# Coronal charge balance around Xe¹⁰⁺ in a dilute discharge plasma

## The problem

**Lecturer:** A uniform discharge plasma contains electrons of density $n_e$ and ions $\mathrm{Xe}^{z+}$ of densities $N_z$. The electron temperature $T$ enters as the energy $\theta=k_BT$, held at 50 eV. We compare a thinner plasma, with a steady $n_e$ of 10¹⁴ cm⁻³, and a denser one, with 10¹⁵ cm⁻³. Our coronal model has five premises.

1. The electrons are Maxwellian and nonrelativistic, and the ions are treated as at rest.
2. An excited ion decays before its next collision, so collisions act on ions in their ground levels.
3. The charge changes by one unit at a time, through three processes: electron-impact ionisation, radiative recombination and dielectronic recombination.
4. Every photon escapes, and no radiation enters from outside.
5. The plasma is neutral, and no ions enter or leave. The charge runs from $z=7$ to $z=13$, with no ionisation out of the top stage and no recombination out of the bottom one.

**Student:** Those premises contain no atomic data. I can't get a number out of them.

**Lecturer:** We add a model ion. All its parameters are assumed, so the numerical results belong to the model and not to real xenon. The energy needed for the step $z\to z+1$ is

$$\chi_z=\chi_{10}+(z-10)\,\Delta .$$

For an electron of kinetic energy $E$, the assumed cross sections for ionisation $z\to z+1$ and for radiative and dielectronic recombination $z+1\to z$ are

$$\sigma_i=\sigma_0\left(1-\frac{\chi_z}{E}\right),\qquad \sigma_r=\sigma_1\frac{\chi_z}{E},\qquad \sigma_d=A\,\delta(E-E_d),$$

with $\sigma_i=0$ for $E<\chi_z$. The delta function represents one narrow resonance, taken to be the same for every step.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Ionisation energy of stage 10 | $\chi_{10}$ | 230 eV |
| Increase per stage | $\Delta$ | 30 eV |
| Ionisation cross-section scale | $\sigma_0$ | 5 × 10⁻¹⁸ cm² |
| Radiative cross-section scale | $\sigma_1$ | 10⁻²¹ cm² |
| Resonance strength | $A$ | 10⁻¹⁷ cm² eV |
| Resonance energy | $E_d$ | 80 eV |

There are five tasks.

- **(a)** Derive the steady ratio $N_{z+1}/N_z$ and show that the charge fractions do not depend on density.
- **(b)** Find the fractions, the mean charge and the density of Xe¹⁰⁺ in both plasmas.
- **(c)** Find the temperature range in which Xe¹⁰⁺ is the most abundant stage.
- **(d)** Find the longest relaxation time of a small disturbance, and compare it with a pulse lasting 100 ns.
- **(e)** Find how $N_{11}/N_{10}$ changes in two separate extensions. In the first, allow three-body recombination into the ground level, with equal statistical weights assumed for all ground levels. In the second, let dielectronic recombination pass through a bound excited level with an assumed decay rate $\Gamma$ of 10¹⁰ s⁻¹ and an assumed ionisation coefficient $q$ of 10⁻⁷ cm³/s.

## (a) Why the density cancels

**Lecturer:** Each of the three processes starts with one electron meeting one ion. Its rate per unit volume is therefore the product of the two densities and a rate coefficient $\langle\sigma v\rangle$, the cross section times the electron speed averaged over the electrons. The coefficient has the unit cm³/s, and by premises 1 and 2 it is a function of $\theta$ that contains no density.

Call the ionisation coefficient of stage $z$ $S_z$. Label each recombination coefficient by the ion that captures the electron, and write the sum of the radiative and dielectronic parts as $\alpha_{z+1}=\alpha^r_{z+1}+\alpha^d_{z+1}$. The net upward flow from $z$ to $z+1$, in cm⁻³ s⁻¹, is

$$J_z=n_e\left(S_zN_z-\alpha_{z+1}N_{z+1}\right).\tag{1}$$

**Student:** Dielectronic recombination involves two electrons. Why doesn't it carry $n_e^2$?

**Lecturer:** One of the two is already bound. The incoming electron excites it and is captured in the same event. The doubly excited ion then either ejects an electron again or emits a photon and stays recombined. By premise 2 no collision interrupts that choice, so the probability of staying recombined is a constant of the ion, and it is included in $A$. One free electron takes part, which gives one factor of $n_e$.

**Student:** And now you will set every $J_z$ to zero. But a steady state requires just that the gains of a stage equal its losses. Xe¹⁰⁺ could gain from below what it loses upward.

**Lecturer:** Then start from that weaker condition. By premise 3 each stage exchanges ions with its two neighbours, so

$$\frac{dN_z}{dt}=J_{z-1}-J_z .\tag{2}$$

In a steady state $J_z=J_{z-1}$, so the same flow passes through every step, as you propose. But premise 5 closes the bottom of the ladder, which means $J_6=0$. Equation (2) for $z=7$ then gives $J_7=0$, for $z=8$ it gives $J_8=0$, and so on to the top. Dividing equation (1) by $n_e>0$ leaves

$$\boxed{\;r_z\equiv\frac{N_{z+1}}{N_z}=\frac{S_z(\theta)}{\alpha^r_{z+1}(\theta)+\alpha^d_{z+1}(\theta)}\;}\tag{3}$$

Define weights by $w_7=1$ and $w_{z+1}=r_zw_z$. With the total ion density $N=\sum_zN_z$, the fraction in stage $z$ is

$$f_z=\frac{N_z}{N}=\frac{w_z}{\sum_{k=7}^{13}w_k}.\tag{4}$$

Each $r_z$ depends on temperature alone, and so does each $f_z$. The argument used neither the shapes of the cross sections nor the number of stages.

**Student:** It looks circular. The electrons come from the ions, so $n_e$ depends on the very distribution we are solving for.

**Lecturer:** Neutrality does tie them together:

$$n_e=\bar z\,N,\qquad \bar z=\sum_z z f_z .\tag{5}$$

But equation (3) holds for whatever positive value $n_e$ takes. We obtain the fractions first and the mean charge $\bar z$ from them. Equation (5) then converts $n_e$ into $N$ without any iteration.

## (b) Coefficients and fractions

**Student:** We were given cross sections, and equation (3) needs coefficients.

**Lecturer:** The normalised Maxwell distribution of energies is $2\sqrt{E/\pi}\,\theta^{-3/2}e^{-E/\theta}$, and the speed is $v=\sqrt{2E/m_e}$, with $m_e$ the electron mass. Multiply them and collect the constants into the mean speed $\bar v$:

$$\langle\sigma v\rangle=\bar v\int_0^\infty\sigma(E)\,\frac{E}{\theta^2}\,e^{-E/\theta}\,dE,\qquad \bar v=\sqrt{\frac{8\theta}{\pi m_e}} .$$

For ionisation, $\sigma_iE=\sigma_0(E-\chi_z)$ above threshold. The substitution $x=(E-\chi_z)/\theta$ gives

$$S_z=\sigma_0\bar v\,e^{-\chi_z/\theta}\int_0^\infty xe^{-x}\,dx=\sigma_0\bar v\,e^{-\chi_z/\theta}.\tag{6}$$

For radiative recombination, $\sigma_rE$ is the constant $\sigma_1\chi_z$, and the exponential integrates to $\theta$. For the resonance, the delta function picks out the integrand at $E_d$. Hence

$$\alpha^r_{z+1}=\sigma_1\bar v\,\frac{\chi_z}{\theta},\qquad \alpha^d_{z+1}=\bar v\,\frac{AE_d}{\theta^2}\,e^{-E_d/\theta}.\tag{7}$$

**Student:** The last one doesn't look like an area times a speed.

**Lecturer:** $A$ is in cm² eV and $E_d/\theta^2$ is in eV⁻¹, so their product is an area. At our temperature $\bar v$ is 4.73 × 10⁸ cm/s, and for the step between Xe¹⁰⁺ and Xe¹¹⁺ we get

- $S_{10}$ = (5 × 10⁻¹⁸ cm²) × (4.73 × 10⁸ cm/s) × 0.0101 = 2.38 × 10⁻¹¹ cm³/s,
- $\alpha^r_{11}$ = (10⁻²¹ cm²) × (4.73 × 10⁸ cm/s) × 4.60 = 2.18 × 10⁻¹² cm³/s,
- $\alpha^d_{11}$ = (4.73 × 10⁸ cm/s) × (3.20 × 10⁻¹⁹ cm²) × 0.202 = 3.06 × 10⁻¹¹ cm³/s.

The units cancel in equation (3):

$r_{10}$ = (2.38 × 10⁻¹¹ cm³/s)/(3.28 × 10⁻¹¹ cm³/s) = 0.726.

The other steps follow in the same way, with the same dielectronic coefficient.

| $z$ | $\chi_z$ (eV) | $S_z$ (cm³/s) | $\alpha^r_{z+1}$ (cm³/s) | $\alpha_{z+1}$ (cm³/s) | $r_z$ |
|---|---|---|---|---|---|
| 7 | 140 | 1.44 × 10⁻¹⁰ | 1.33 × 10⁻¹² | 3.19 × 10⁻¹¹ | 4.51 |
| 8 | 170 | 7.90 × 10⁻¹¹ | 1.61 × 10⁻¹² | 3.22 × 10⁻¹¹ | 2.45 |
| 9 | 200 | 4.33 × 10⁻¹¹ | 1.89 × 10⁻¹² | 3.25 × 10⁻¹¹ | 1.33 |
| 10 | 230 | 2.38 × 10⁻¹¹ | 2.18 × 10⁻¹² | 3.28 × 10⁻¹¹ | 0.726 |
| 11 | 260 | 1.31 × 10⁻¹¹ | 2.46 × 10⁻¹² | 3.30 × 10⁻¹¹ | 0.395 |
| 12 | 290 | 7.16 × 10⁻¹² | 2.74 × 10⁻¹² | 3.33 × 10⁻¹¹ | 0.215 |

Successive products of the ratios give the weights, whose sum is 47.2. Equation (4) gives the fractions.

| $z$ | 7 | 8 | 9 | 10 | 11 | 12 | 13 |
|---|---|---|---|---|---|---|---|
| $w_z$ | 1 | 4.51 | 11.1 | 14.8 | 10.7 | 4.24 | 0.911 |
| $f_z$ | 0.0212 | 0.0955 | 0.234 | 0.313 | 0.227 | 0.0898 | 0.0193 |

Xe¹⁰⁺ is the most abundant stage, although it holds less than a third of the ions. The mean charge is $\bar z$ = 9.98.

**Student:** I distrust that. The ionisation energy $\chi_{10}$ is 4.60 times $\theta$, so few electrons can ionise Xe¹⁰⁺ at all. How can there be so much Xe¹¹⁺?

**Lecturer:** The balance compares ionisation with recombination, and the exponential is one of two factors in that comparison. By equation (6), $r_{10}=(\sigma_0\bar v/\alpha_{11})\,e^{-\chi_{10}/\theta}$. The exponential is 0.0101, but the prefactor is 72.2. Slow recombination makes up for the scarcity of energetic electrons.

**Student:** Could I at least drop the resonance and keep the radiative term?

**Lecturer:** With these parameters $\alpha^d_{11}$ is 14.0 times $\alpha^r_{11}$. Dropping it would raise $r_{10}$ from 0.726 to 10.9, which reverses the order of the two stages.

**Student:** We still haven't used either density.

**Lecturer:** They enter now, through $N=n_e/\bar z$ and $N_{10}=f_{10}N$.

| Quantity | Thinner plasma | Denser plasma |
|---|---|---|
| $n_e$ (cm⁻³) | 10¹⁴ | 10¹⁵ |
| $N$ (cm⁻³) | 1.00 × 10¹³ | 1.00 × 10¹⁴ |
| $N_{10}$ (cm⁻³) | 3.14 × 10¹² | 3.14 × 10¹³ |
| Ionisations $n_eS_{10}N_{10}$ (cm⁻³ s⁻¹) | 7.46 × 10¹⁵ | 7.46 × 10¹⁷ |
| Recombinations $n_e\alpha_{11}N_{11}$ (cm⁻³ s⁻¹) | 7.46 × 10¹⁵ | 7.46 × 10¹⁷ |

Ten times the electron density means ten times as many ions in every stage and a hundred times as many events in each direction. The fractions stay the same.

## (c) The temperature range of Xe¹⁰⁺

**Student:** Both $S_z$ and $\alpha^d_{z+1}$ contain an exponential in temperature. The ratio might rise and fall, and then there would be several ranges.

**Lecturer:** Insert equations (6) and (7) into equation (3) and invert it. The mean speed cancels:

$$\frac{1}{r_z}=\frac{\sigma_1}{\sigma_0}\,\frac{\chi_z}{\theta}\,e^{\chi_z/\theta}+\frac{AE_d}{\sigma_0\theta^2}\,e^{(\chi_z-E_d)/\theta}.\tag{8}$$

In our model every $\chi_z$ exceeds $E_d$. Both terms therefore fall monotonically from infinity to zero as $\theta$ rises, and each $r_z$ passes through 1 at a single temperature.

Both terms also grow with $\chi_z$, so at fixed temperature $r_z$ decreases along the ladder. The populations increase with $z$ while $r_z>1$ and decrease once $r_z<1$. Thus Xe¹⁰⁺ is the most abundant stage precisely when $r_9>1>r_{10}$.

Solving equation (8) numerically gives $r_9=1$ at $\theta$ = 46.9 eV and $r_{10}=1$ at $\theta$ = 53.3 eV. Xe¹⁰⁺ leads between these two temperatures, in both plasmas.

## (d) The time needed to reach the balance

**Student:** Then let me lower the density until an ion hardly ever meets an electron. Your formula still predicts the same distribution, though nothing is happening to produce it.

**Lecturer:** Equation (3) describes the steady state, and the time to reach it is a separate result. Keep $\theta$ and $N$ fixed and disturb the fractions by small amounts $\delta f_z=\sqrt{f_z}\,u_z$, where $f_z$ is the steady value and $\sum_z\delta f_z=0$.

**Student:** That also disturbs $n_e$, through neutrality.

**Lecturer:** It does, but in equation (1) the change in $n_e$ multiplies a bracket that vanishes in the steady state, so it drops out at first order. Using $S_zf_z=\alpha_{z+1}f_{z+1}$, the remaining flow is

$$J_z=n_eN\sqrt{S_zf_z}\,(Bu)_z,\qquad (Bu)_z=\sqrt{S_z}\,u_z-\sqrt{\alpha_{z+1}}\,u_{z+1}.$$

This defines a matrix $B$ with six rows and seven columns. Dividing equation (2) by $N\sqrt{f_z}$ gives

$$\frac{du_z}{dt}=n_e\left[\sqrt{\alpha_z}\,(Bu)_{z-1}-\sqrt{S_z}\,(Bu)_z\right],$$

with $\alpha_7=S_{13}=0$ at the ends. In matrix form,

$$\frac{du}{dt}=-n_eKu,\qquad K=B^{\mathsf T}B.\tag{9}$$

The matrix $K$ is symmetric and tridiagonal, with $K_{zz}=S_z+\alpha_z$ and $K_{z,z+1}=-\sqrt{S_z\alpha_{z+1}}$. All its entries follow from the table of coefficients.

**Student:** How do you know that the disturbance decays?

**Lecturer:** Since $u^{\mathsf T}Ku$ is the squared length of $Bu$, no eigenvalue is negative. A zero eigenvalue requires $Bu=0$, which means $u_z\propto\sqrt{f_z}$. The condition $\sum_z\delta f_z=0$ makes our disturbance orthogonal to that vector. It is therefore a sum of modes that decay as $e^{-n_e\lambda t}$ with positive eigenvalues $\lambda$.

Numerical diagonalisation gives the smallest positive eigenvalue, $\lambda_1$ = 1.64 × 10⁻¹¹ cm³/s. The longest relaxation time is

$$\tau=\frac{1}{n_e\lambda_1}.\tag{10}$$

It is 6.08 × 10⁻⁴ s in the thinner plasma and 6.08 × 10⁻⁵ s in the denser one. As you lower the density, the steady distribution stays fixed while $\tau$ grows as $1/n_e$.

During the pulse of 100 ns, the slowest mode keeps the fraction $e^{-t/\tau}$ = 0.9984 of its amplitude even in the denser plasma. For that mode to die away, the conditions must be held for a time $t$ with $n_et$ large compared with $1/\lambda_1$ = 6.08 × 10¹⁰ s cm⁻³.

## (e) How the density comes back

**Student:** I have another objection. For an ideal plasma in thermal equilibrium with nondegenerate electrons, the Saha equation holds. With equal statistical weights of the ions it reads

$$\frac{n_eN_{z+1}}{N_z}=2n_Q\,e^{-\chi_z/\theta},\qquad n_Q=\left(\frac{m_e\theta}{2\pi\hbar^2}\right)^{3/2},\tag{11}$$

where the 2 counts the electron spin states. That ratio goes as $1/n_e$, and yours is constant. They can't both be right.

**Lecturer:** They rest on different premises. In thermal equilibrium each process is balanced by its own inverse. The inverse of impact ionisation is three-body recombination, in which a second free electron carries off the energy, and premise 3 omits it. The inverses of our two recombination processes require the absorption of a photon, which premise 4 excludes.

Now add three-body recombination, with a rate $\beta n_e^2N_{z+1}$ per unit volume. In equilibrium, detailed balance requires $n_eS_zN_z=\beta n_e^2N_{z+1}$. Equations (6) and (11) then give

$$\beta=\frac{S_z\,e^{\chi_z/\theta}}{2n_Q}=\frac{\sigma_0\bar v}{2n_Q}.$$

This coefficient is fixed by the collision and by the Maxwell distribution, so it keeps its value when the ion populations are out of equilibrium. The ladder argument of part (a) now yields

$$r_z=\frac{S_z}{\alpha_{z+1}+\beta n_e}.\tag{12}$$

For $\beta n_e\ll\alpha_{z+1}$ this reduces to equation (3), and for $\beta n_e\gg\alpha_{z+1}$ it reduces to your equation (11).

Here $n_Q$ is 1.07 × 10²⁴ cm⁻³, far above both electron densities, so the electrons are nondegenerate. We find $\beta$ = 1.11 × 10⁻³³ cm⁶/s. In the denser plasma $\beta n_e/\alpha_{11}$ is 3.38 × 10⁻⁸, which to first order is the relative decrease of $r_{10}$.

**Student:** Then the two terms become equal at $\alpha_{11}/\beta$ = 2.95 × 10²² cm⁻³, and I may use equation (3) anywhere well below that.

**Lecturer:** That does not follow. Equation (12) tests one omitted process, capture into the ground level, and it leaves premise 2 untested. Take the second extension. After the dielectronic photon has been emitted, the ion sits in a bound excited level of stage $z$, with density $N_z^*$. It either decays to the ground level at the rate $\Gamma$ or is ionised again at the rate $n_eq$. In a steady state,

$$n_e\alpha^d_{z+1}N_{z+1}=(\Gamma+n_eq)\,N_z^* .$$

The part of this flow that reaches the ground level is $\Gamma N_z^*$, and the rest returns to stage $z+1$. Zero net flow between the two stages therefore means $n_eS_zN_z=n_e\alpha^r_{z+1}N_{z+1}+\Gamma N_z^*$, where $N_z$ and $N_{z+1}$ now count ground-level ions. Eliminating $N_z^*$ gives

$$r_z=\frac{S_z}{\alpha^r_{z+1}+\dfrac{\alpha^d_{z+1}}{1+n_e/n_c}},\qquad n_c=\frac{\Gamma}{q}.\tag{13}$$

With the assumed values, $n_c$ = (10¹⁰ s⁻¹)/(10⁻⁷ cm³/s) = 1.00 × 10¹⁷ cm⁻³, far below your three-body density.

Equation (13) raises $r_{10}$ by 0.093 % in the thinner plasma and by 0.93 % in the denser one. At $n_e=n_c$ the dielectronic term is halved and $r_{10}$ becomes 1.36. Xe¹¹⁺ then outnumbers Xe¹⁰⁺ at an unchanged temperature.

Up to what density does the coronal ratio survive each extension? The plot shows $N_{11}/N_{10}$ against $n_e$ at $\theta$ = 50 eV, with equations (12) and (13) each set against the constant value 0.726 of equation (3). With the excited level, the ratio departs from that value as $n_e$ approaches $n_c$ and climbs towards the purely radiative limit of 10.9, whereas three-body recombination alone lowers it appreciably only near $\alpha_{11}/\beta$ = 2.95 × 10²² cm⁻³.

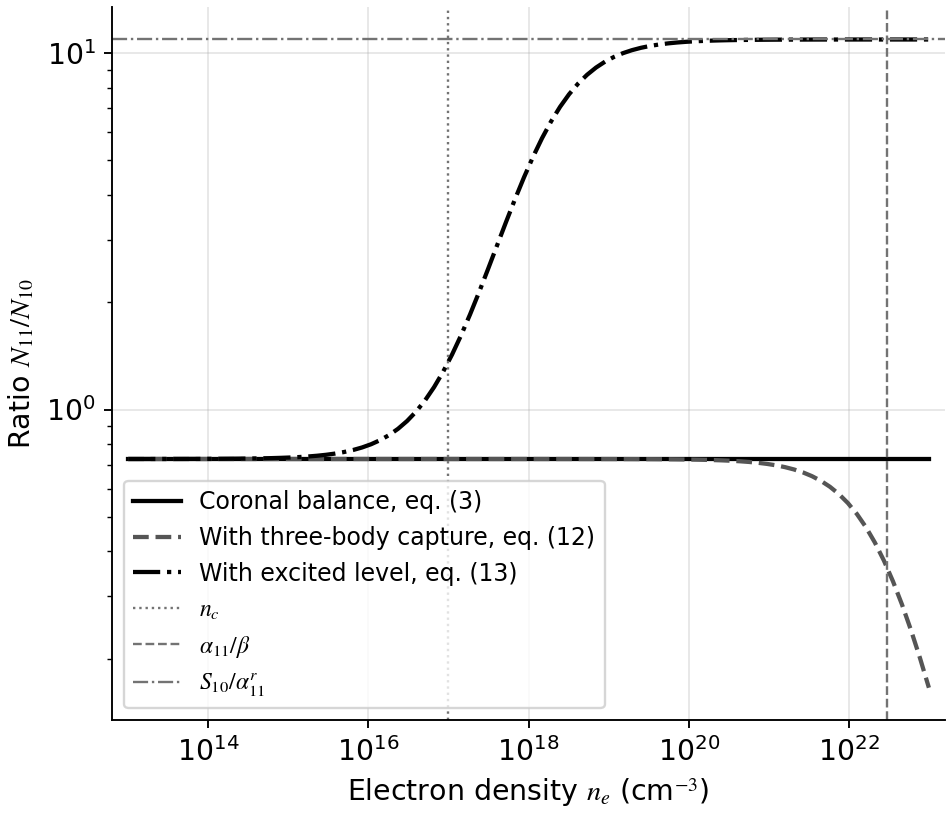

**Student:** So in this model the density has to be low enough for the excited level to decay undisturbed, and high enough for the fractions to settle in the time available.

**Lecturer:** Yes. For a plasma held for a time $t$, equations (10) and (13) give the two conditions

$$\frac{1}{\lambda_1t}\ll n_e\ll n_c .$$

Both can be met when $t$ is long compared with $1/(\lambda_1n_c)$ = 608 ns. The pulse of 100 ns is shorter than this, so no density meets both conditions for it.

In a steady discharge at either of our two densities, each extension changes $r_{10}$ by less than one percent. Under premises 1 to 5, the model at 50 eV has $N_{11}/N_{10}$ = 0.726, a mean charge of 9.98, and 31.3 % of its ions in the stage Xe¹⁰⁺, whatever the density.